## Sheath displacement and the bounce-cyclotron resonance

**Student:** The resonance at half the driving frequency is derived for negligible sheath displacement, yet the electron gains speed because the sheath moves. How can the edge have a velocity and no displacement?

**Lecturer:** Fix the model first. The sheath edge is a hard plane wall at $x_s=s\sin\omega t$, with velocity amplitude $u_0=s\omega$. The plasma fills $x>x_s$, has no electric field, and carries a uniform magnetic field $B$ along $z$, parallel to the wall. The electron is nonrelativistic, has charge $-e$ and mass $m$, and does not collide with the gas. Its motion along $z$ decouples, so speed means speed in the $xy$ plane. With $\omega_c=eB/m$,

$$\dot v_x=-\omega_c v_y,\qquad \dot v_y=\omega_c v_x .$$

A reflection is instantaneous and reverses the normal velocity in the frame of the wall. It leaves $v_y$ unchanged and turns a normal arrival speed $v$ into $v+2\dot x_s$.

**Student:** So far the wall moves. Where do you stop it?

**Lecturer:** In the flight time. Let the electron first arrive along the normal with speed $v_0>u_0$, at phase $\omega t=\varphi_*$, when the edge advances with velocity $u_s=u_0\cos\varphi_*>0$. Write $v_n$ for the normal velocity just after reflection $n$. Now pin the edge at the position of the first hit, while keeping its velocity in the reflection rule. That is the assumption. The electron traces a half circle and returns after $\pi/\omega_c$, whatever its speed. Meanwhile the driving phase advances by $2\pi+\Delta$, where

$$\Delta=\frac{\pi\omega}{\omega_c}-2\pi .$$

For $\omega_c=\omega/2$ the slip $\Delta$ vanishes and all kicks are equal. After $N$ reflections the speed is

$$\bar v_N=v_0+2Nu_s . \tag{1}$$

**Student:** Then I choose $s$ much smaller than the gyroradius $v/\omega_c$ and forget about it.

**Lecturer:** At resonance that ratio is $s\omega_c/v=u_0/(2v)$, and the fractional gain per kick is $2u_0\cos\varphi_*/v$. Both are of first order in $u_0/v$, so at a given phase you cannot shrink one without the other. We have to let the edge move.

The equations of motion conserve the guiding-centre coordinate $X=x-v_y/\omega_c$. So do the reflections, which change neither $x$ nor $v_y$. The distance $\xi=x-X$ therefore obeys $\ddot\xi=-\omega_c^2\xi$ between hits, about the same centre in every flight. If hit $n$ occurs at time $t_n$, with $\xi_n=x_s(t_n)-X$ and $\theta_n=\omega_c(t_{n+1}-t_n)$, the next hit satisfies

$$\xi_{n+1}=\xi_n\cos\theta_n+\frac{v_n}{\omega_c}\sin\theta_n , \tag{2}$$

and the reflection rule gives

$$v_{n+1}=\omega_c\xi_n\sin\theta_n-v_n\cos\theta_n+2u_0\cos\omega t_{n+1} . \tag{3}$$

**Student:** Now the wall can intercept the electron early, and (1) should fail.

**Lecturer:** Test it at $\omega_c=\omega/2$. A normal departure at phase $\varphi_*$ has $\xi_n=0$, so $X=s\sin\varphi_*$. With $a=\omega(t-t_n)/2$, the gap between electron and edge is

$$x-x_s=\frac{2v_n}{\omega}\sin a-s\left[\sin(\varphi_*+2a)-\sin\varphi_*\right]=\frac{2\sin a}{\omega}\left[v_n-u_0\cos(\varphi_*+a)\right].$$

Since $v_n>u_0$, the gap is positive for $0<a<\pi$ and closes at $a=\pi$. After one driving period the edge is back where it was, and the electron meets it there, along the normal and at the same phase. By induction, (1) holds for the moving edge too.

**Student:** So the correction is zero, and the assumption was harmless.

**Lecturer:** It is zero on that orbit. Now detune the field slightly, or let the first arrival be slightly oblique. Keep $X=s\sin\varphi_*$ as the definition of $\varphi_*$, let $v_0$ be the normal arrival speed, and write

$$\omega t_n=2\pi(n-1)+\varphi_*+\delta_n .$$

We work to first order in $\Delta$ and the phase errors $\delta_n$, all taken small compared with one, and make no expansion in $u_s/v_n$. Then

$$\xi_n=\frac{u_s\delta_n}{\omega},\qquad \theta_n=\pi+\frac{\omega_c}{\omega}\left(\delta_{n+1}-\delta_n-\Delta\right).$$

Because $v_y=\omega_c\xi$, a normal first arrival means $\delta_1=0$. In (2) put $\cos\theta_n=-1$ and $\sin\theta_n=\pi-\theta_n$. The sine is already of first order, so $v_n$ may be replaced by $\bar v_n$. The result is

$$\delta_{n+1}-\delta_n=\Delta-\frac{u_s}{\bar v_n}\left(\delta_n+\delta_{n+1}\right). \tag{4}$$

The pinned edge gives $\delta_{n+1}-\delta_n=\Delta$. The last term of (4) is the first correction from the displacement.

**Student:** Why does it oppose the error? A wall might just as well make a late electron later.

**Lecturer:** A late electron finds that the advancing edge has moved past its guiding centre, both when it leaves and when it returns. Its arc is shorter than a half circle, so it gains time. An early electron has a longer arc and loses time.

To solve (4), multiply by $\bar v_n$ and use $\bar v_n-u_s=\bar v_{n-1}+u_s$:

$$(\bar v_n+u_s)\,\delta_{n+1}=(\bar v_{n-1}+u_s)\,\delta_n+\bar v_n\Delta .$$

This telescopes. With $\sum_{j=1}^{n-1}\bar v_j=(n-1)(v_0+nu_s)$,

$$\delta_n=\frac{(v_0+u_s)\,\delta_1+(n-1)(v_0+nu_s)\,\Delta}{v_0+(2n-1)u_s} . \tag{5}$$

At resonance an initial error decays. The hits converge on the phase at which the advancing edge passes through the guiding centre.

**Student:** But your extra term carries $u_s/\bar v_n$, which falls with every kick. Surely it fades away.

**Lecturer:** Its effect accumulates. For $\delta_1=0$, divide (5) by the pinned-edge slip $(n-1)\Delta$:

$$\frac{\delta_n}{(n-1)\Delta}=1-\frac{(n-1)u_s}{v_0+(2n-1)u_s} .$$

The correction is small while the accumulated gain $2nu_s$ is small compared with $v_0$. For large $n$, with $\Delta$ small enough to keep $\delta_n$ small, the ratio tends to $1/2$. The displacement then removes half of the slip.

The hit number $n$ runs along a logarithmic axis in the plot of this first-order ratio, drawn for a normal first arrival with $v_0/u_s=$ 4, 20 and 100. Each curve starts at the pinned-edge value $1$ and falls towards $1/2$, passing halfway when the accumulated gain $2nu_s$ is comparable with $v_0$. A faster electron postpones the correction but tends to the same limit.

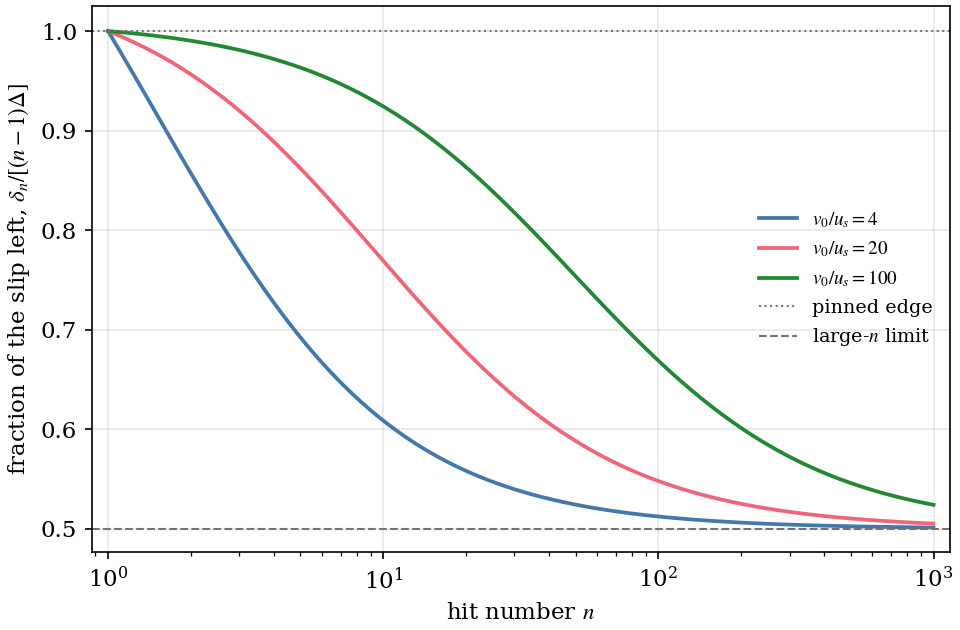

**Student:** That is a phase. What happens to the speed?

**Lecturer:** In (3), the first term and the departure of $\cos\theta_n$ from $-1$ are of second order, as is the contribution of $v_y$ to the speed. What remains is the change in the kick, $2u_0\cos(\varphi_*+\delta_n)=2u_s-2u_0\delta_n\sin\varphi_*$. Hence

$$v_N=\bar v_N-2u_0\sin\varphi_*\sum_{n=1}^{N}\delta_n . \tag{6}$$

For a normal first arrival, subtract the same expression with the pinned-edge slips:

$$v_N-v_N^{\text{pinned}}=2u_0\,\Delta\sin\varphi_*\sum_{n=1}^{N}\frac{(n-1)^2u_s}{v_0+(2n-1)u_s} . \tag{7}$$

This first-order correction vanishes at resonance, and also at $\varphi_*=0$, where the edge velocity is stationary in phase.

**Student:** Then give me its size for an oxygen discharge at 27.12 MHz and 0.48 mT.

**Lecturer:** With no collisions and a prescribed edge motion, no property of oxygen enters. The resonant field is $m\omega/(2e)=$ 0.4844 mT. Your field is slightly lower, which gives $\Delta=$ 0.0578 rad.

Assume an amplitude $s=$ 2 mm, a normal first arrival at $v_0=$ 1.0 × 10⁶ m/s, and a phase $\varphi_*=$ 45°. The numbers that follow belong to this model. It has $u_0=$ 3.41 × 10⁵ m/s and $u_s=$ 2.41 × 10⁵ m/s, and the first flight has a gyroradius of 17.6 mm. The phase errors in radians are these, the last column coming from (2) and (3) solved numerically without linearisation:

| Hit $n$ | Pinned edge | Moving edge, (5) | Moving edge, (2) and (3) |
|---|---|---|---|
| 2 | 0.0578 | 0.0497 | 0.0499 |
| 3 | 0.1156 | 0.0903 | 0.0909 |
| 4 | 0.1734 | 0.1267 | 0.1278 |
| 5 | 0.2312 | 0.1609 | 0.1625 |

After five reflections, (1) gives 3.41 × 10⁶ m/s, a kinetic energy of 33.1 eV. According to (6), detuning lowers that speed by 2.79 × 10⁵ m/s for the pinned edge and by 2.06 × 10⁵ m/s for the moving edge. The difference (7) is 7.25 × 10⁴ m/s.

**Student:** And how much of that difference is an artefact of linearising?

**Lecturer:** Compare the numerical $v_5$ from (2) and (3) with the unexpanded pinned-edge sum $v_0+2u_0\sum_{n=1}^{5}\cos[\varphi_*+(n-1)\Delta]$. They differ by 8.10 × 10⁴ m/s, so the higher orders add 12 % to (7).

To first order, then, the displacement cuts the phase slip at the fifth reflection by 30 % and the speed lost to detuning by 26 %. It raises the final speed by 2.1 % of $\bar v_5$, and the kinetic energy by $m\bar v_5\,(v_5-v_5^{\text{pinned}})=$ 1.4 eV.